# Large-deflection correction to the three-point bend strength of a thin die

## Model and result

A die is modelled as a uniform strip of width $b$ and thickness $t$, straight when unloaded. It rests on two parallel knife edges at the same height, a distance $L$ apart. A vertical line load of total force $F$ pushes it down midway between them. The central deflection is $w$, and $\varepsilon=w/L$. Both derivations rest on four premises.

1. The loading is quasi-static, the weight of the strip is omitted, and the bent profile is a plane curve symmetric about the load.
2. The mid-surface is inextensible, and cross-sections stay plane and normal to it. The bending stress is linear through the thickness and uniform across the width. The bending moment is then the curvature times $B=Ebt^3/12$, where the constant $E$ is the modulus relating longitudinal stress to longitudinal strain.
3. The supports are frictionless and the strip overhangs them, so material can slide into the span. The distance $L$ between the contact lines is fixed, while the arc length between them is free.
4. The thickness is set to zero in the geometry: the contact forces act on the mid-surface, and the uniform stress due to the axial force is omitted from the surface stress.

Sagging moments count as positive. The result to be derived is that the central moment is

$$
M=\frac{FL}{4}\left[1+6\left(\frac{w}{L}\right)^2+O(\varepsilon^4)\right]. \tag{1}
$$

By premise 2, the tensile stress on the lower face at the centre is

$$
\sigma=\frac{6M}{bt^2}=\sigma_0\left[1+6\varepsilon^2+O(\varepsilon^4)\right],\qquad \sigma_0=\frac{3FL}{2bt^2}. \tag{2}
$$

The bend strength is defined as $\sigma$ evaluated with the load and deflection at fracture.

By symmetry it suffices to treat the left half of the strip. The coordinate $x$ runs horizontally from the support to the centre at $x=a=L/2$, and $y$ is measured downward from the support. The arc length $s$ starts at the support, and $\theta$ is the angle of the tangent below the horizontal, so that $dx/ds=\cos\theta$ and $dy/ds=\sin\theta$. The angle is $\theta_0$ at the support and zero at the centre. The local bending moment is $m=-B\,d\theta/ds$.

## First derivation: force balance and the elastica

### Moment of the support reaction

A frictionless support exerts a force normal to the strip. Call its magnitude $R$. Since the strip descends toward the centre, this force is tilted inward from the vertical by $\theta_0$. Its vertical component carries half the load, which also fixes its horizontal component $H$:

$$
R\cos\theta_0=\frac F2,\qquad H=R\sin\theta_0=\frac F2\tan\theta_0 .
$$

The overhang is unloaded and transmits no moment. Taking moments about the section at $(x,y)$ therefore gives

$$
m=\frac F2\,x+Hy=R\,(x\cos\theta_0+y\sin\theta_0). \tag{3}
$$

Both terms are sagging, because the inward force acts above the section. At the centre, $x=L/2$ and $y=w$, so

$$
M=\frac{FL}{4}+Hw=\frac{FL}{4}\left(1+2\varepsilon\tan\theta_0\right). \tag{4}
$$

It remains to find $\theta_0$ in terms of $\varepsilon$ from the shape of the strip.

### Integration of the shape

Differentiating (3) with respect to $s$ and using $m=-B\,d\theta/ds$ gives

$$
B\frac{d^2\theta}{ds^2}=-R\cos(\theta_0-\theta).
$$

Put $\psi=\theta_0-\theta$, so that $B\,d^2\psi/ds^2=R\cos\psi$. Multiply by $d\psi/ds$ and integrate from the support, where both $\psi$ and the curvature vanish:

$$
\frac B2\left(\frac{d\psi}{ds}\right)^2=R\sin\psi .
$$

We take the branch on which $\psi$ rises from $0$ to $\theta_0$, with $0<\theta_0<\pi/2$. Then

$$
\frac{d\psi}{ds}=\frac{\sqrt{\sin\psi}}{\lambda},\qquad \lambda=\sqrt{\frac{B}{2R}} . \tag{5}
$$

The moment $m=B\sqrt{\sin\psi}/\lambda$ increases along the half strip, so the central stress (2) is the largest bending stress in the strip.

Integrating $dx=\cos\theta\,ds$ and $dy=\sin\theta\,ds$ with (5) gives $a=\lambda X$ and $w=\lambda Y$, where

$$
X=\int_0^{\theta_0}\frac{\cos(\theta_0-\psi)}{\sqrt{\sin\psi}}\,d\psi=2\cos\theta_0\sqrt{\sin\theta_0}+J\sin\theta_0,
$$

$$
Y=\int_0^{\theta_0}\frac{\sin(\theta_0-\psi)}{\sqrt{\sin\psi}}\,d\psi=2\sin^{3/2}\theta_0-J\cos\theta_0,
$$

$$
J=\int_0^{\theta_0}\sqrt{\sin\psi}\,d\psi .
$$

The right-hand forms follow from the addition formulas for sine and cosine. Substituting $\lambda=L/(2X)$ into $w=\lambda Y$, $F=B\cos\theta_0/\lambda^2$ and $M=B\sqrt{\sin\theta_0}/\lambda$ gives the solution in parametric form:

$$
\varepsilon=\frac{Y}{2X},\qquad F=\frac{4B}{L^2}X^2\cos\theta_0,\qquad M=\frac{2B}{L}X\sqrt{\sin\theta_0}. \tag{6}
$$

Direct differentiation gives $dX/d\theta_0=1/\sqrt{\sin\theta_0}-Y$ and $dY/d\theta_0=X$, and hence

$$
\frac{d\varepsilon}{d\theta_0}=\frac{D}{2X^2},\qquad D=2\sin\theta_0+J^2+\frac{J\cos\theta_0}{\sqrt{\sin\theta_0}} . \tag{7}
$$

Every term of $D$ is positive, so each deflection on this branch corresponds to one support angle.

### Expansion in the deflection

From $\sqrt{\sin\psi}=\psi^{1/2}(1-\psi^2/12+\dots)$ we obtain $J=\tfrac23\theta_0^{3/2}(1-\theta_0^2/28+\dots)$, and then

$$
X=2\theta_0^{1/2}\left(1-\frac{\theta_0^2}{4}+\dots\right),\qquad Y=\frac43\theta_0^{3/2}\left(1-\frac{3\theta_0^2}{28}+\dots\right).
$$

Their ratio gives $\varepsilon=(\theta_0/3)(1+\theta_0^2/7+\dots)$. Inverting this series,

$$
\theta_0=3\varepsilon\left(1-\frac97\varepsilon^2+\dots\right),\qquad \tan\theta_0=3\varepsilon\left(1+\frac{12}{7}\varepsilon^2+\dots\right). \tag{8}
$$

Insertion into (4) yields

$$
M=\frac{FL}{4}\left[1+6\varepsilon^2+\frac{72}{7}\varepsilon^4+O(\varepsilon^6)\right], \tag{9}
$$

which is (1) together with its next term.

The expansion (9), cut off after its second and after its third term, is compared in the figure with the parametric solution (6); the ratio $4M/(FL)=\sigma/\sigma_0$ depends on $\varepsilon$ alone, whatever the size and modulus of the strip. The second-order formula (1) lies below the elastica, by 0.098% at $\varepsilon$ = 0.10 and by 1.4% at $\varepsilon$ = 0.20, where the full ratio has risen to 1.26. The quartic term closes most of the remaining gap over the range shown.

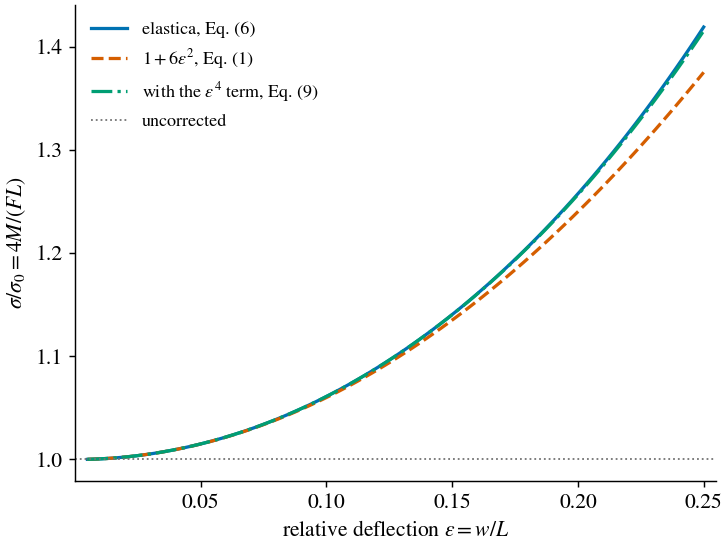

## Second derivation: energy and virtual work

### Load and moment as derivatives of the energy

This route obtains $F$ and $M$ separately from the stored energy, without resolving the support reaction. Cut the strip just to the left of the load. Hold the cut section at $x=a$, and prescribe both its deflection $w$ and its tangent angle $\varphi$. The symmetric state has $\varphi=0$; the angle is kept as a variable so that its conjugate moment can be found.

In a small change of $w$ and $\varphi$, the vertical force on the cut does work $(F/2)\,dw$. The sagging moment acts to reduce the tangent angle and does work $-M\,d\varphi$. The horizontal force on the cut does no work, since the cut does not move horizontally, and the fixed frictionless support does none either. The equilibrium energy $U_h$ of the half strip therefore obeys

$$
dU_h=\frac F2\,dw-M\,d\varphi . \tag{10}
$$

Describe the profile by $y(x)$. The curvature has magnitude $|y_{xx}|/(1+y_x^2)^{3/2}$ and the arc element is $(1+y_x^2)^{1/2}dx$, where subscripts denote derivatives. The overhang is straight and stores no energy. With $\xi=x/a$, $y=a\,u(\xi)$ and primes for $d/d\xi$,

$$
U_h=\frac{B}{2a}\int_0^1\frac{u''^2}{(1+u'^2)^{5/2}}\,d\xi=\frac{B}{2a}\int_0^1\left(u''^2-\frac52u''^2u'^2+\dots\right)d\xi . \tag{11}
$$

The equilibrium shape makes this integral stationary subject to

$$
u(0)=0,\qquad u(1)=\delta=\frac wa=2\varepsilon,\qquad u'(1)=p=\tan\varphi .
$$

The slope at the support is free. No constraint on the length is imposed, because the overhang supplies whatever length the profile needs.

### Energy through fourth order

Count $\delta$ and $p$ as first-order quantities. The quadratic part of (11) is stationary when $u''''=0$, with the natural boundary condition $u''(0)=0$. The solution is

$$
u_0=c_1\xi+c_3\xi^3,\qquad c_1=\frac{3\delta-p}{2},\qquad c_3=\frac{p-\delta}{2}.
$$

Write the full shape as $u=u_0+\eta$, with $\eta(0)=\eta(1)=\eta'(1)=0$. The quartic part of (11) adds cubic terms to the equilibrium equation, so $\eta$ is of third order. Its cross term with $u_0$ in the quadratic energy would be of fourth order, but two integrations by parts give

$$
\int_0^1u_0''\eta''\,d\xi=\Big[u_0''\eta'-u_0'''\eta\Big]_0^1+\int_0^1u_0''''\eta\,d\xi=0 .
$$

The remaining contributions of $\eta$, namely $\int\eta''^2d\xi$ and the change it makes in the quartic part, begin at sixth order. The energy through fourth order is thus found by inserting $u_0$ into (11). The two integrals needed are

$$
\int_0^1u_0''^2\,d\xi=12c_3^2=3(\delta-p)^2,
$$

$$
\int_0^1u_0''^2u_0'^2\,d\xi=36c_3^2\left(\frac{c_1^2}{3}+\frac{6c_1c_3}{5}+\frac{9c_3^2}{7}\right)=\frac{3}{35}(\delta-p)^2\left(18\delta^2+6\delta p+11p^2\right).
$$

Up to terms of sixth order,

$$
U_h=\frac{3B}{2a}(\delta-p)^2\left[1-\frac{18\delta^2+6\delta p+11p^2}{14}\right]. \tag{12}
$$

### Differentiation

At $\varphi=0$ we have $p=0$ and $dp/d\varphi=1$. Equations (10) and (12) then give

$$
\frac F2=\frac1a\left.\frac{\partial U_h}{\partial\delta}\right|_{p=0}=\frac{3B}{a^2}\,\delta\left(1-\frac{18}{7}\delta^2+\dots\right),
$$

$$
M=-\left.\frac{\partial U_h}{\partial p}\right|_{p=0}=\frac{3B}{a}\,\delta\left(1-\frac{15}{14}\delta^2+\dots\right).
$$

With $a=L/2$ and $\delta=2\varepsilon$, these become

$$
F=\frac{48Bw}{L^3}\left[1-\frac{72}{7}\varepsilon^2+O(\varepsilon^4)\right],\qquad M=\frac{12Bw}{L^2}\left[1-\frac{30}{7}\varepsilon^2+O(\varepsilon^4)\right]. \tag{13}
$$

The stiffness cancels in the ratio:

$$
\frac{4M}{FL}=1+\left(\frac{72}{7}-\frac{30}{7}\right)\varepsilon^2+O(\varepsilon^4)=1+6\varepsilon^2+O(\varepsilon^4).
$$

This is again (1). At a given small deflection, both the load and the moment fall below their linear values. The load falls by the larger fraction, so the moment per unit load rises.

## What each route assumes

**The force route** uses the absence of friction as a statement about direction: the reaction is normal to the strip. With that statement, (4) follows from statics and symmetry, without any bending law. Linear elasticity and uniform stiffness enter through the relation between $\theta_0$ and $\varepsilon$. The coefficient 6 is the product of the 2 in (4) and the 3 in (8), so the leading term of the slope suffices to obtain it. The parametric solution (6) needs no small angle and holds on the branch $0<\theta_0<\pi/2$. Small deflection is assumed when that solution is expanded.

**The energy route** uses the absence of friction as a statement about work: the strip slides over the support without gaining or losing energy there. It needs the elastic energy from the start, and it needs a profile that is a single-valued function of $x$. It also assumes that the equilibrium shape can be expanded in $\delta$ and $p$ about the straight state. The fixed contact span appears as the fixed interval of integration, and free sliding appears as the absence of a length constraint. Because (12) stops at fourth order, it determines the $\varepsilon^2$ term of (1) and leaves the $\varepsilon^4$ term undetermined.

**The two statements about friction agree.** By (5), the energy of the whole strip in the force solution is

$$
U=B\int_0^{\theta_0}\frac{\sqrt{\sin\psi}}{\lambda}\,d\psi=\frac{2B}{L}JX .
$$

Differentiation gives $d(JX)/d\theta_0=D\cos\theta_0$. Combining this with (7) and $w=L\varepsilon$,

$$
\frac{dU}{dw}=\frac{4B}{L^2}X^2\cos\theta_0=F .
$$

All the work of the load is therefore stored in bending along the whole branch, and the normal reactions do no net work.

**Both routes omit the thickness.** The moment balance shows what this premise requires. If the supports touch the lower face, the mid-surface at the centre lies $w-t/2$ below the contact lines, and $M=FL/4+H(w-t/2)$. The central section also carries the compressive force $H$, so the stress on its lower face is $6M/(bt^2)-H/(bt)$. With the leading value $H=3F\varepsilon/2$ from (8), the shorter lever arm contributes $-3\varepsilon t/L$ to $\sigma/\sigma_0$ and the compression contributes $-\varepsilon t/L$. To second order in the two ratios $\varepsilon$ and $t/L$,

$$
\sigma=\sigma_0\left[1+6\varepsilon^2-4\varepsilon\frac tL\right]. \tag{14}
$$

The magnitude of the thickness term is $2t/(3w)$ times the deflection term. By (9), the quartic term is $12\varepsilon^2/7$ times the deflection term. Within the model, $6\varepsilon^2$ is thus the leading correction when $t\ll w\ll L$.

## A glass interposer strip

Take a model glass interposer strip of thickness 100 µm on a span of 20 mm, with an assumed width of 5 mm and an assumed modulus $E$ of 70 GPa. The values below belong to this model. For each deflection, the first of equations (6) is solved for $\theta_0$, and the other two give $F$ and $M$. The last three columns compare the uncorrected stress at that load, the second-order formula (2), and $6M/(bt^2)$ from the elastica.

| $w$ (mm) | $\theta_0$ (degrees) | $F$ (N) | $\sigma_0$ (MPa) | $\sigma_0(1+6\varepsilon^2)$ (MPa) | Elastica (MPa) |
|---|---|---|---|---|---|
| 1 | 8.6 | 0.171 | 102.3 | 103.9 | 103.9 |
| 2 | 17.0 | 0.316 | 189.8 | 201.2 | 201.4 |
| 3 | 25.1 | 0.420 | 251.9 | 285.9 | 287.2 |
| 4 | 32.8 | 0.475 | 284.9 | 353.3 | 358.2 |

Suppose the strip breaks at a deflection of 2 mm, where the load is 0.316 N. Equation (2) gives a strength of 201 MPa. The uncorrected stress lies 5.8% below the elastica value, and the second-order formula lies 0.098% below it. At this deflection the thickness term of (14) lowers the stress by 0.20% of $\sigma_0$, which outweighs the increase of 0.10% from the quartic term of (9). For fracture at 4 mm, the uncorrected stress falls short of the elastica value by 20% and the second-order formula by 1.4%.